Question: How long does it take to clear iron from a 50 µm denuded zone above a precipitated bulk?

A silicon wafer has a denuded zone, a layer free of precipitates, of width w = 50 µm under its front surface. Below it lies a thick bulk filled with precipitates that capture dissolved iron. The wafer is held at 500 °C, that is T = 773.15 K. I am working with the following model system.

• The iron diffuses as a single dissolved species with diffusivity D = D₀ exp(−E/k_BT), where k_B is Boltzmann's constant. The assumed parameters are D₀ = 0.001 cm²/s and E = 0.7 eV.

• The precipitates are spheres with an assumed radius r = 20 nm and an assumed number density n = 1 × 10¹¹ cm⁻³. Neither changes during the anneal. Each sphere holds the dissolved iron at its own surface at a fixed equilibrium concentration C_eq.

• The front surface is reflecting: it neither takes up nor releases iron.

• At t = 0 the dissolved iron is uniform and exceeds C_eq by c₀ = 1 × 10¹³ cm⁻³.

From these data I can form a capture time for the bulk, 1/(4πnrD), and a diffusion time for the zone, w²/D. I do not see how they combine. My questions are:

(a) What is the time constant τ of the slowest decay of the excess iron in the zone?

(b) When does τ reduce to 4w²/(π²D), and how far off is that expression here?

(c) How long does it take for the excess at the front surface to fall to a fraction f = 0.01 of its initial value?

(d) How does τ depend on the precipitate density, and what density gives 1.1 times the shortest possible τ?

(e) What changes if the precipitated bulk ends at a reflecting plane b = 300 µm below the zone?

Answer

The two times combine through an eigenvalue problem. The bulk is described by a sink length L = 1/√(4πnr), and the slowest decay has the rate Dq², where q is the smallest positive root of

q tan(qw) = √(1/L² − q²).

With your data this gives τ = 470 s, and the surface reaches your target after 38.1 minutes. Since D₀, E, n and r are assumed, these and all the numbers below are results for the model. Here is the derivation.

1. From precipitates to a sink length

Let x be the depth below the front surface, so that the zone is 0 < x < w and the bulk is x > w. Up to section 8 the bulk extends to infinity. Let c = C − C_eq be the excess of the dissolved concentration C over equilibrium. Cleaning means the decay of c, so that C tends to C_eq.

In addition to your data I take three premises. D is the same constant in zone and bulk. Each precipitate sits in a steady, spherically symmetric diffusion field whose far value is the local mean excess c. The precipitates act independently, so that their captures add and can be spread into a uniform loss term that begins abruptly at x = w.

At a distance ρ from the centre of one precipitate, the steady solution of the diffusion equation that vanishes at ρ = r and tends to c far away is c(1 − r/ρ). By Fick's law the inward flux density is D c r/ρ². Multiplying by the area 4πρ² gives 4πDrc atoms captured per unit time. With n precipitates per unit volume, the loss per unit volume and time is

4πnrDc = Dc/L², with L = 1/√(4πnr).   (1)

The equations to be solved are therefore

∂c/∂t = D ∂²c/∂x² for 0 < x < w,
∂c/∂t = D ∂²c/∂x² − Dc/L² for x > w.   (2)

The reflecting surface requires ∂c/∂x = 0 at x = 0. At x = w both c and the flux are continuous, and because D is the same on both sides, ∂c/∂x is continuous too.

Now the numbers. The thermal energy is k_BT = 0.06662 eV, so E/k_BT = 10.51 and

D = 0.001 cm²/s × 2.74 × 10⁻⁵ = 2.74 × 10⁻⁸ cm²/s = 2.736 µm²/s.

The sink strength is

4πnr = 4π × 1 × 10¹¹ cm⁻³ × 2 × 10⁻⁶ cm = 2.51 × 10⁶ cm⁻²,

which gives L = 6.308 µm. Your two times are then

L²/D = 14.5 s and w²/D = 913.9 s.

Their ratio is the square of the dimensionless width

β = w/L = 7.927.

2. The localised modes

Look for solutions c = φ(x) exp(−λt) in which φ vanishes at great depth. Insert this into (2), multiply by φ and integrate over all depths. After an integration by parts, in which the boundary terms vanish,

λ ∫₀^∞ φ² dx = D ∫₀^∞ (dφ/dx)² dx + (D/L²) ∫_w^∞ φ² dx.

The right side is positive, so λ > 0 and we may write λ = Dq² with q > 0.

In the zone, φ″ = −q²φ. The solution with zero slope at the surface, normalised to 1 there, is

φ = cos(qx) for 0 < x < w.

In the bulk, φ″ = (1/L² − q²)φ. A solution that vanishes at great depth exists if q < 1/L. Choosing its amplitude so that φ is continuous at x = w gives

φ = cos(qw) exp[−κ(x − w)] for x > w, with κ = √(1/L² − q²).

Continuity of the slope requires q sin(qw) = κ cos(qw), or

q tan(qw) = √(1/L² − q²).   (3)

Because q < 1/L, every localised mode has a time constant 1/(Dq²) longer than the capture time L²/D.

To count the roots, note that (qL)² + (κL)² = 1. We can therefore define an angle ψ between 0 and π/2 by qL = sin ψ and κL = cos ψ. Equation (3) becomes tan(qw) = cot ψ, which means that qw + ψ is an odd multiple of π/2:

qw + arcsin(qL) = (j − 1/2)π, j = 1, 2, 3, …   (4)

As q runs from 0 to 1/L, the left side rises monotonically from 0 to β + π/2. Hence there is one root q_j for each j with (j − 1)π < β. The root j = 1 exists for every positive w and L, and it satisfies q₁w < π/2. Taking the cosine and the sine of q_jw from (4) gives two relations that will be needed later:

cos(q_jw) = (−1)^(j−1) q_jL and sin(q_jw) = (−1)^(j−1) κ_jL.   (5)

Your β lies between 2π and 3π, so there are three localised modes. The slowest one defines the time constant τ = 1/(Dq₁²).

3. Part (a): the time constant

Put z = qw. For j = 1, equation (4) reads

z = π/2 − arcsin(z/β).

Replacing the arcsine by its argument gives the starting value z = πβ/[2(1 + β)] = 1.39483. Inserting this on the right and repeating gives 1.39391, then 1.39403. The root is z₁ = 1.39401. Therefore

q₁ = z₁/w = 0.02788 µm⁻¹,

κ₁ = √(1/L² − q₁²) = 0.1561 µm⁻¹,

τ = (w²/D)/z₁² = 913.9 s / 1.943 = 470 s.

This is 7.84 minutes, or 32.3 times the capture time of the bulk.

The shape of the mode follows from (5). At the edge of the zone it has the fraction q₁L = 0.176 of its surface value. Beyond the edge it falls by a factor e in each further distance 1/κ₁ = 6.41 µm. The bulk thus does not hold the excess at zero at x = w: the iron arriving from the zone penetrates some way before it is captured.

The other two roots of (4) are z₂ = 4.160 and z₃ = 6.818. Their time constants are τ₂ = 52.8 s and τ₃ = 19.7 s.

4. Part (b): the limit of a strong sink

For 0 < ψ < π/2 we have sin ψ < ψ < (π/2) sin ψ, that is

qL < arcsin(qL) < πqL/2.

Used in (4) with j = 1, these inequalities give

q₁(w + L) < π/2 < q₁(w + πL/2).

The time constant is therefore bracketed for every w and L:

τ₋ < τ < τ₊, with τ₋ = 4(w + L)²/(π²D) and τ₊ = (2w/π + L)²/D.   (6)

As L/w → 0 the two bounds meet, and

τ → τ_∞ = 4w²/(π²D).   (7)

In this limit q₁w → π/2, and the mode is a quarter of a cosine wave with a node at the edge of the zone. The density and radius of the precipitates have dropped out. Since τ > τ₋ > τ_∞, no choice of n and r brings the time constant below τ_∞.

In the opposite limit, combine τ < τ₊ with the inequality τ > L²/D from section 2. As w/L → 0 these two bounds meet, and τ tends to the capture time L²/D. Your two times thus govern the two ends of the range.

For your data,

τ_∞ = 4 × (50 µm)²/(π² × 2.736 µm²/s) = 370 s.

The time constant from (3) is longer than this by 27.0 %, although L/w is as small as 0.126. The lower bound in (6) accounts for most of the difference: it replaces w by w + L and gives τ₋ = 469.7 s, against τ = 470.3 s.

To see why τ₋ is so close, keep the next term of the arcsine in (4):

q₁(w + L) + (q₁L)³/6 + … = π/2.

Put η = L/(w + L) and insert the leading value q₁L = πη/2 in the cubic term. This gives q₁(w + L) = (π/2)(1 − π²η³/24 + …), and so

τ = τ₋ [1 + π²η³/12 + O(η⁵)].   (8)

The relative correction to τ₋ begins at third order in η. Here η = 0.112, so the cubic term is 0.116 %, while the root of (3) gives an excess over τ₋ of 0.117 %.

5. Part (c): the cleaning time

The time needed to reach a given level depends on how strongly the uniform initial state excites each mode. The spatial operator in (2), with the reflecting condition at x = 0, is self-adjoint. By the spectral theorem its modes are orthogonal, and together with those of the continuous spectrum they are complete. The amplitude of the localised mode j in the initial state, in units of c₀, is

A_j = ∫₀^∞ φ_j dx / ∫₀^∞ φ_j² dx.

Drop the index j on q and κ for a moment. The numerator is the sum of a zone part and a bulk part, and (5) together with q² + κ² = 1/L² simplifies it:

∫₀^∞ φ dx = sin(qw)/q + cos(qw)/κ = (−1)^(j−1) L(κ/q + q/κ) = (−1)^(j−1)/(qκL).

In the same way the denominator is

∫₀^∞ φ² dx = w/2 + sin(qw) cos(qw)/(2q) + cos²(qw)/(2κ)
= w/2 + κL²/2 + q²L²/(2κ)
= (w + 1/κ)/2.

Hence

A_j = 2(−1)^(j−1)/[q_jL(1 + κ_jw)].   (9)

With κ₁w = 7.803 and q₁L = 0.1759 we get A₁ = 1.292. The other two amplitudes are A₂ = −0.492 and A₃ = 0.461.

The continuous spectrum consists of the solutions with q > 1/L. Write q² = k² + 1/L² with k > 0. These modes are again cos(qx) in the zone, and matching value and slope at x = w gives in the bulk

φ_k = cos(qw) cos[k(x − w)] − (q/k) sin(qw) sin[k(x − w)].

This wave has the squared amplitude

M² = cos²(qw) + (q²/k²) sin²(qw) = 1 + sin²(qw)/(k²L²),

and on a half-line such waves have the normalisation ∫₀^∞ φ_k φ_k′ dx = (π/2) M² δ(k − k′).

To find their overlap with the uniform state, multiply that state by exp[−ε(x − w)] in the bulk and let ε → 0. The sine integrates to k/(k² + ε²), which tends to 1/k. The cosine integrates to ε/(k² + ε²), which concentrates at k = 0. It contributes nothing in the limit, because 1/M² vanishes there as k² provided that sin β ≠ 0, and your β meets this condition. Adding the zone part, the overlap is

sin(qw)/q − q sin(qw)/k² = −sin(qw)/(qk²L²).

Dividing by (π/2)M² gives the weight of the continuum,

g(k) = −(2/π) sin(qw)/[q(k²L² + sin²(qw))].

Every mode equals 1 at x = 0, so the excess at the surface is

c(0,t)/c₀ = Σ_j A_j exp(−Dq_j²t) + ∫₀^∞ g(k) exp[−D(k² + 1/L²)t] dk.   (10)

All rates in the continuum exceed D/L², which in turn exceeds the rate of every localised mode. The term j = 1 is therefore the slowest of all. Keeping this term and setting it equal to f gives the cleaning time

t_c = τ ln(A₁/f).   (11)

With your numbers,

t_c = 470.3 s × ln(1.292/0.01) = 470.3 s × 4.861 = 2286 s,

or 38.1 minutes. The excess at the surface is then 1 × 10¹¹ cm⁻³.

The terms left out of (11) can be evaluated from (10) at t = t_c. The second mode contributes −7.8 × 10⁻²⁰, the third 1.4 × 10⁻⁵¹ and the continuum −2.5 × 10⁻⁷⁰. Together they amount to less than a millionth of f, so they do not affect the figures quoted for t_c.

For comparison, in the limit L/w → 0 we have κ₁L → 1 and q₁w → π/2, so that (9) gives A₁ → 4/π. Treating the bulk as a perfect sink would then predict a cleaning time of

τ_∞ ln[4/(πf)] = 29.9 minutes.

If the anneal were stopped at that time, the slowest mode of the actual model would still leave a surface excess of 2.84 × 10¹¹ cm⁻³, which is 2.84 times your target.

6. Two checks on the amplitudes

At t = 0, equation (10) has to return 1. The three localised amplitudes add up to 1.261, and numerical integration of g(k) gives -0.261. Their sum is 1.000.

The second check tests rates and amplitudes together against a calculation that uses no modes. Define the time integral

S(x) = ∫₀^∞ c(x,t)/c₀ dt.

Integrate (2) over all times. The left side gives −1, since c/c₀ goes from 1 to 0, so

D S″ = −1 in the zone, and D S″ − DS/L² = −1 in the bulk.

The solution that is flat at the surface and bounded at depth is S(0) − x²/(2D) in the zone and L²/D + B exp[−(x − w)/L] in the bulk. Matching the slopes at x = w gives B = wL/D. Matching the values then gives

S(0) = (w²/2 + wL + L²)/D = 586.8 s.   (12)

On the other hand, integrating (10) over time gives

S(0) = Σ_j A_j/(Dq_j²) + ∫₀^∞ g(k)/[D(k² + 1/L²)] dk.

The three localised modes contribute 607.5 s, -26.0 s and 9.1 s, and the continuum contributes -3.8 s. The total is 586.8 s, in agreement with (12).

7. Part (d): dependence on the precipitate density

Differentiate (4) for j = 1, using d arcsin(qL) = (L dq + q dL)/(κL):

(w + 1/κ₁) dq₁/q₁ = −dw − dL/(κ₁L).

Since τ = 1/(Dq₁²), at fixed D we have d ln τ = −2 dq₁/q₁. From (1), d ln L = −(1/2) d ln(nr). Together these give

d ln τ = [2κ₁w d ln w − d ln(nr)]/(1 + κ₁w).   (13)

Thus τ increases with the zone width and decreases with the product nr. At your values the logarithmic derivative with respect to w is 1.77, and the one with respect to nr is −0.114. A small relative reduction of the width shortens τ by 2κ₁w = 15.6 times as much as an equal relative increase of the density.

Here are the root of (3) and the bounds (6) for six assumed densities, with w, r and D unchanged and the bulk still infinitely thick:

Assumed n = 1 × 10⁸ cm⁻³: L = 199 µm, τ₋ = 9220 s, τ = 1.544 × 10⁴ s, τ₊ = 1.956 × 10⁴ s

Assumed n = 1 × 10⁹ cm⁻³: L = 63.1 µm, τ₋ = 1894 s, τ = 2251 s, τ₊ = 3293 s

Assumed n = 1 × 10¹⁰ cm⁻³: L = 19.9 µm, τ₋ = 724.9 s, τ = 739.8 s, τ₊ = 980.0 s

Assumed n = 1 × 10¹¹ cm⁻³: L = 6.31 µm, τ₋ = 469.7 s, τ = 470.3 s, τ₊ = 531.7 s

Assumed n = 1 × 10¹² cm⁻³: L = 1.99 µm, τ₋ = 400.5 s, τ = 400.5 s, τ₊ = 418.3 s

Assumed n = 1 × 10¹³ cm⁻³: L = 0.631 µm, τ₋ = 379.8 s, τ = 379.8 s, τ₊ = 385.2 s

The first tenfold increase of n in this list divides τ by 6.86. The last one divides it by 1.05, because τ is approaching the floor τ_∞.

The precipitate density n is varied in the figure, which shows τ, its bounds (6) and the capture time L²/D at fixed w = 50 µm, r = 20 nm and D = 2.736 µm²/s. At low density τ lies close to the capture time, while at high density it merges with τ₋ and levels off towards τ_∞. Your density, marked by the vertical line, lies on the flat part of the curve, where diffusion across the zone limits the cleaning.

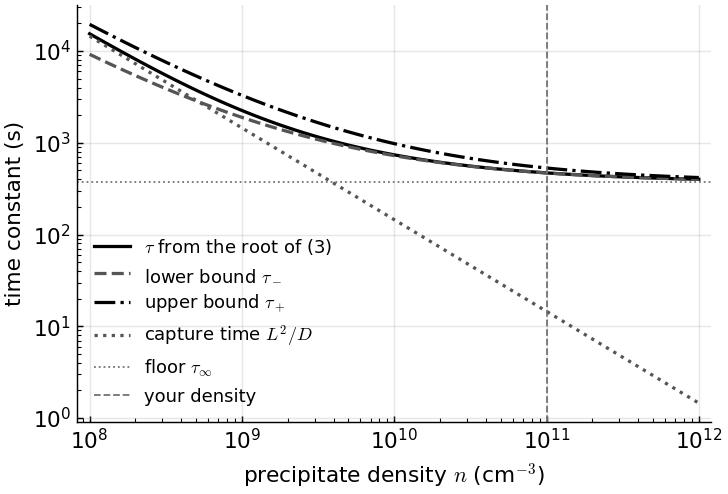

Finding the density for a prescribed τ needs no root search. The time constant fixes q₁ = 1/√(Dτ), and (5) gives L = cos(q₁w)/q₁. Inserting this in (1),

n = 1/[4πrDτ cos²(w/√(Dτ))], for τ > τ_∞.   (14)

The required density diverges as τ approaches τ_∞, since the cosine then goes to zero. For τ = 1.1 τ_∞ = 407 s we have q₁w = 1.498 and L = 2.44 µm, so that

n = 6.69 × 10¹¹ cm⁻³.

This is 6.69 times your density, and it shortens τ by 13.4 %.

8. Part (e): a bulk of finite thickness

Let the bulk end at a reflecting plane at x = w + b. The bulk solution with zero slope on that plane is proportional to cosh[κ(w + b − x)]. Its logarithmic derivative at x = w is −κ tanh(κb), which takes the place of −κ in the matching condition. Equation (3) becomes

q tan(qw) = κ tanh(κb).   (15)

Since 0 < 1 − tanh(κb) < 2 exp(−2κb), the bulk counts as thick for the slowest mode when κ₁b ≫ 1. For b = 300 µm and the root found in section 3, κ₁b = 46.8, and the factor tanh(κ₁b) differs from 1 by less than 4.3 × 10⁻⁴¹. Solving (15) for its smallest positive root gives τ = 470 s, the same as for the infinitely thick bulk to the figures shown.